Orbital invariance and canonical multipliers in NEVPT2 gradients: a wrong attempt, mended

Beside "the model". In distorted CH₄, one active bond (t = σ, σ*) takes one t₂ combination, leaving an inactive pair i = 1, 2. Add one virtual orbital a. Use atomic units and real orbitals, frozen except for rotation within the pair. Assume a diagonal active one-electron operator h_t (inactive field included), equal repulsions (tt|tt) = U, exchange integral K and an uncoupled open-shell singlet. The CI state Ψ₀ = cos θ|σ²⟩ − sin θ|σ*²⟩ has occupations n_σ = 2cos²θ, n_σ* = 2sin²θ and energy

E₀ = Σ_t n_t h_t + U − K sin 2θ,

minimal at tan 2θ = K/(h_σ* − h_σ). A stretch x changes one integral: dh_σ*/dx = −κ. The Fock matrix is

f = f(core) + Σ_t n_t g(t), g_pq(t) = (pq|tt) − ½(pt|tq),

with ε_p = f_pp, f₁₂ = 0 and δ = ε₁ − ε₂.

Beside "contraction". Keep the perturbers E_ai E_at Ψ₀ (spin-summed excitations), with couplings v_it = (ai|at). They are orthogonal, with squared norms n_t and Dyall excitation energies d_it = 2ε_a − ε_i + h_t − E₀. Partial (PC) and strong (SC) contraction give

E₂(PC) = −Σ_it n_t v_it²/d_it,
E₂(SC) = −Σ_i N_i/Δ_i,
N_i = Σ_t n_t v_it², Δ_i = Σ_t n_t v_it² d_it/N_i.

With the full inactive block f, PC reads −Σ_t n_t v_tᵀ(2ε_a + h_t − E₀ − f)⁻¹v_t, which is rotation invariant. SC averages denominators orbital by orbital, so its Lagrangian must fix the orbitals:

L = E₂ + ζ ∂E₀/∂θ + 2z f₁₂.

Beside "multiplier". Define Y_ij = Σ_t v_it ∂E₂/∂v_jt. Rotating orbital 1 towards 2 by φ gives ∂E₂/∂φ = Y₂₁ − Y₁₂ and ∂f₁₂/∂φ = −δ. Hence

z = −(Y₁₂ − Y₂₁)/(2δ).

In PC, δ cancels and z is the element P₁₂ of the regular unrelaxed density P_ij = −Σ_t n_t v_it v_jt/(d_it d_jt).

Beside "the wrong attempt". "The ε are orbital quantities, so f stays constant in ∂L/∂θ = 0." With E₀″ = ∂²E₀/∂θ²,

ζ = −(∂E₂/∂θ)_f/E₀″, (wrong)
dE₂/dx = ∂E₂/∂x + ζ ∂²E₀/∂θ∂x.

Assume these model parameters at x = 0, with G = g(σ*) − g(σ):

h_σ = −1.2, h_σ* = −0.8, U = 0.6, K = 0.15, κ = 0.3;
ε₁ = −0.55, ε_a = 0.5, δ = 0.01;
(v_1σ, v_1σ*, v_2σ, v_2σ*) = (0.04, −0.02, 0.02, 0.06);
(G₁₁, G₂₂, G_aa, G₁₂) = (−0.06, −0.04, −0.01, 0.01).

The wrong SC gradient is −5.04 × 10⁻⁵ hartree/bohr.

Beside "symptom". Central differences, with θ reoptimised and f rebuilt and rediagonalised, give −4.86 × 10⁻⁵. With f frozen they reproduce the wrong value.

Beside "faulty line". It is the equation for ζ. The occupations enter f, so ∂f/∂θ = 2G sin 2θ: both the ε and the constraint feed the CI derivative.

Beside "mended". Put P_pp = ∂E₂/∂ε_p. In SC, P_ii = −N_i/Δ_i²; in both schemes, P_aa = −2(P₁₁ + P₂₂). Then

ζ = −[(∂E₂/∂θ)_f + 2W sin 2θ]/E₀″,
W = Σ_p P_pp G_pp + 2zG₁₂.

The SC gradient becomes −4.86 × 10⁻⁵, matching the differences.

Beside "size". Since dθ/dx = −(∂²E₀/∂θ∂x)/E₀″,

wrong − mended = −2W sin 2θ dθ/dx.

The two terms of W give the model's errors, in hartree/bohr:

scheme | δ | mended gradient | ε error | z error
SC | 0.01 | −4.86 × 10⁻⁵ | −2.61 × 10⁻⁶ | 8.16 × 10⁻⁷
SC | 0.0001 | −7.62 × 10⁻⁵ | −2.61 × 10⁻⁶ | 2.80 × 10⁻⁵
PC | 0.01 | −4.75 × 10⁻⁵ | −2.62 × 10⁻⁶ | 5.43 × 10⁻⁷
PC | 0.0001 | −4.79 × 10⁻⁵ | −2.62 × 10⁻⁶ | 5.46 × 10⁻⁷

The SC gradient is off by 3.7% and 33%. As δ → 0 at fixed v and G, the SC numerator Y₁₂ − Y₂₁ tends to 3.17 × 10⁻⁶ hartree. SC is therefore not invariant, and its z error grows as 1/δ, while the PC error stays finite.

The SC z error climbs as 1/δ when the inactive pair approaches degeneracy and overtakes the ε error, whereas the PC z error stays almost flat. The curves show the magnitudes of these contributions to wrong − mended against δ, on logarithmic axes, with ε₁, v, G and the other model parameters held fixed. The ε error is drawn for SC only, since it is nearly the same in both schemes, about 2.6 × 10⁻⁶ hartree/bohr in magnitude at small δ.

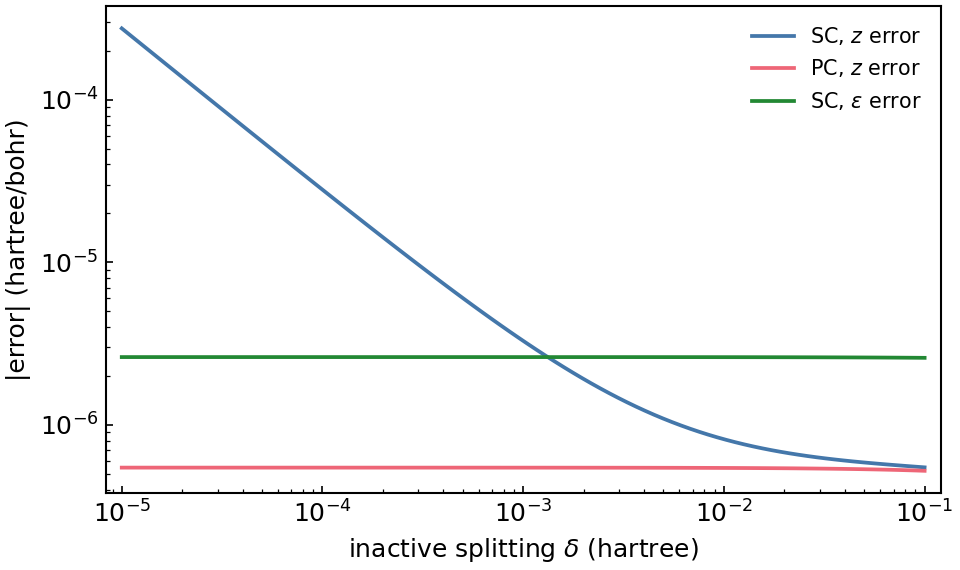

